\section*{Fewest codes for a shot-noise-matched ramp}

\paragraph{The claim.}
A single-slope converter compares a held pixel signal with a rising ramp while a counter advances by one code per clock period $T$. Signals, ramp levels and noise are expressed in electrons and treated as pure numbers. Let $S$ be the mean signal, $F$ the full well, $r$ the read noise and $\sigma(S)$ the total noise. If the ramp may rise by at most $c\,\sigma$ per code at every level, the fewest codes that span $0$ to $F$ are
\begin{equation}
N=\lceil X_F\rceil ,\qquad
X_F=\frac{2}{c}\left[\sqrt{r^2+F}-r\right],
\label{eq:claim}
\end{equation}
where $\lceil\cdot\rceil$ rounds up to an integer. The ramp that meets the limit at every level is quadratic in time.

\paragraph{The premises.}
\begin{enumerate}
\item For every mean $S$ from $0$ to $F$, the photoelectron count $n$ follows a Poisson distribution.
\item The read noise $\rho$, referred to the pixel input, has zero mean and standard deviation $r>0$. It is independent of $n$, and $r$ does not depend on $S$.
\item The global-shutter pixel neither gains nor loses charge while it waits for and undergoes conversion.
\item The conversion from electrons to volts is linear, and the comparator and counter act without delay.
\item With $x=t/T$, the ramp level $q(x)$ is increasing and continuously differentiable, and $q(0)=0$.
\item With a constant $c>0$, the ramp obeys
\begin{equation}
\frac{dq}{dx}\le c\,\sigma(q)\qquad\text{for } 0\le q\le F .
\label{eq:rule}
\end{equation}
\end{enumerate}
The derivative $dq/dx$ is the local step, in electrons per code. Code $k$ denotes the interval from $q(k)$ to $q(k+1)$, with $k=0,1,\dots,N-1$. Thus $N$ codes span the range when $q(N)\ge F$. Readings beyond either end are assigned to the nearest code.

\paragraph{Why $r^2$ and $S$ may be added.}
The reading is $n+\rho$. The variance of a sum of independent variables is the sum of their variances, and the variance of a Poisson count equals its mean. Hence
\begin{equation}
\sigma^2(S)=\operatorname{Var}(n)+\operatorname{Var}(\rho)=S+r^2 .
\label{eq:noise}
\end{equation}
This form requires counts. If one electron produces a voltage $g$, the mean voltage is $V=gS$ and the voltage variance is
\begin{equation}
g^2(S+r^2)=gV+g^2r^2 .
\end{equation}
The shot term is therefore $gV$, not $V$. The step and the noise both acquire the factor $g$, so condition \eqref{eq:rule} keeps the same $c$ in volts.

\paragraph{Why the noise is taken at the ramp level.}
A pixel with mean signal $S$ has its mean reading at $q=S$. The step at level $q$ is accordingly compared with the noise of a pixel whose mean is $q$. This makes $\sigma(q)=\sqrt{r^2+q}$ in \eqref{eq:rule}, a fixed function of the ramp level rather than a random quantity.

\paragraph{The substitution that makes the problem linear.}
Follow the noise along the ramp instead of the level itself. The chain rule gives
\begin{equation}
\frac{d}{dx}\sigma(q(x))
=\frac{1}{2\sqrt{r^2+q}}\,\frac{dq}{dx}
\le\frac{c}{2}.
\label{eq:sigmarate}
\end{equation}
The division is allowed because $\sqrt{r^2+q}\ge r>0$. The factor $1/2$ comes from differentiating the square root, and it becomes the factor $2$ in the code count.

\paragraph{Why no admissible ramp is shorter.}
Let $X$ be the value of $x$ at which a ramp reaches $F$. Integrating \eqref{eq:sigmarate} from $0$ to $X$ gives
\begin{equation}
\sqrt{r^2+F}-r\le\frac{cX}{2}
\quad\Longrightarrow\quad
X\ge X_F .
\label{eq:bound}
\end{equation}
Equality requires $dq/dx=c\,\sigma(q)$ throughout: both sides of \eqref{eq:sigmarate} are continuous, so a strict inequality at one point would persist over an interval and make the integrated inequality strict.

\paragraph{The same count from a density of codes.}
For the matching ramp, the number of codes per electron at level $S$ is $1/[c\,\sigma(S)]$. Adding these contributions over the range gives
\begin{equation}
X_F=\int_0^F\frac{dS}{c\sqrt{r^2+S}}
=\frac{2}{c}\left[\sqrt{r^2+S}\right]_0^F
=\frac{2}{c}\left[\sqrt{r^2+F}-r\right].
\label{eq:integral}
\end{equation}
The integral gives the length of the matching ramp; inequality \eqref{eq:bound} shows that this length is minimal.

\paragraph{Why the ramp is quadratic.}
With equality in \eqref{eq:sigmarate}, the noise along the ramp grows linearly:
\begin{equation}
\sqrt{r^2+q(x)}=r+\frac{c x}{2}.
\end{equation}
Squaring and subtracting $r^2$ gives
\begin{equation}
q(x)=c r x+\frac{c^2x^2}{4},
\qquad
q=c r\,\frac{t}{T}+\frac{c^2}{4}\left(\frac{t}{T}\right)^2 .
\label{eq:ramp}
\end{equation}
The linear term sets the initial step $c r$. The quadratic term supplies the growth of the step with shot noise.

\paragraph{From a local slope to a finite step.}
Condition \eqref{eq:rule} concerns a derivative, whereas a code has a finite width. For the matching ramp, write $\sigma_k=r+ck/2$ for the noise at $q(k)$. The width of code $k$ is
\begin{equation}
d_k=q(k+1)-q(k)=\sigma_{k+1}^2-\sigma_k^2
=(\sigma_{k+1}-\sigma_k)(\sigma_{k+1}+\sigma_k).
\end{equation}
The first factor equals $c/2$, so
\begin{equation}
d_k=c\,\frac{\sigma_k+\sigma_{k+1}}{2}
=c r+\frac{c^2(2k+1)}{4}.
\label{eq:width}
\end{equation}
Each finite width is thus $c$ times the mean of the noises at its two edges.

\paragraph{What rounding up does.}
The count $N$ must be an integer, and \eqref{eq:bound} requires $N\ge X_F$. The smallest candidate is $\lceil X_F\rceil$. To show that it is attainable with the last edge exactly at $F$, replace $c$ in \eqref{eq:ramp} by
\begin{equation}
c'=\frac{2}{N}\left[\sqrt{r^2+F}-r\right]\le c .
\label{eq:cprime}
\end{equation}
The new ramp has $dq/dx=c'\sigma(q)\le c\,\sigma(q)$, so it is admissible. It also satisfies $\sqrt{r^2+q(N)}=r+c'N/2=\sqrt{r^2+F}$, hence $q(N)=F$. This proves \eqref{eq:claim}.

\paragraph{What a straight ramp would cost.}
A constant step $D$ must satisfy $D\le c\,\sigma(q)$ at every level. Since $\sigma$ increases with $q$, the strictest condition is at $q=0$ and gives $D\le c r$. The shortest straight ramp has length $X_{\rm lin}=F/(c r)$. Using $F=(\sqrt{r^2+F}-r)(\sqrt{r^2+F}+r)$,
\begin{equation}
\frac{X_{\rm lin}}{X_F}
=\frac{\sqrt{r^2+F}+r}{2r}.
\label{eq:gain}
\end{equation}
The ratio exceeds $1$ for every $F>0$.

\paragraph{The limit of vanishing read noise.}
As $r\to0$ at fixed $F$ and $c$, the matching length tends to $2\sqrt F/c$, while $X_{\rm lin}$ diverges. At $r=0$ the equation $dq/dx=c\sqrt q$ with $q(0)=0$ also admits the constant solution $q=0$, which never spans the range. The limit of \eqref{eq:ramp} selects the rising solution $q=c^2x^2/4$. The premise $r>0$ removes this ambiguity.

\paragraph{What $c$ means for the rounding error.}
Add the premise that the signal reading is uniformly distributed within code $k$, and report the midpoint of the code. The mean square rounding error is then
\begin{equation}
\frac{1}{d_k}\int_{-d_k/2}^{d_k/2}u^2\,du=\frac{d_k^2}{12}.
\end{equation}
By \eqref{eq:width}, its root is $c/\sqrt{12}$ times the mean edge noise, the same fraction for every code.

\paragraph{Numerical illustration.}
Take a model global-shutter pixel with $F=12000$ electrons, $r=4$ electrons and $c=0.5$. The noise at full well is
\begin{equation}
\sqrt{r^2+F}=109.6\ \text{electrons},
\end{equation}
and the minimum ramp length and code count are
\begin{equation}
X_F=422.5,\qquad N=423.
\end{equation}
These codes fit in a counter of 9 bits. Ending the last code exactly at full well requires $c'=0.4994$. By \eqref{eq:width} with $c'$ in place of $c$, the first code is 2.06 electrons wide and the last is 54.7 electrons wide. A straight ramp under the same condition needs 6000 codes and a counter of 13 bits; its length is 14.2 times $X_F$.

The matching ramp is compared with the shortest admissible straight ramp in the figure, which shows the level $q$ against $x=t/T$ for $F=12000$ electrons, $r=4$ electrons and $c=0.5$. Both start with the same slope, but the matching ramp steepens and reaches full well at $X_F$, where the straight ramp has risen to only 845 electrons.

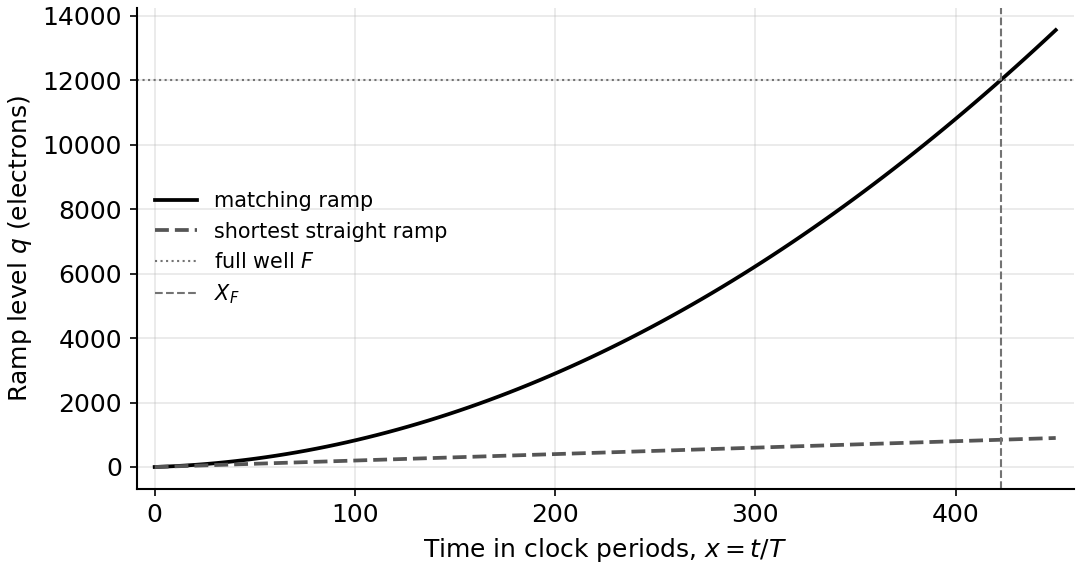

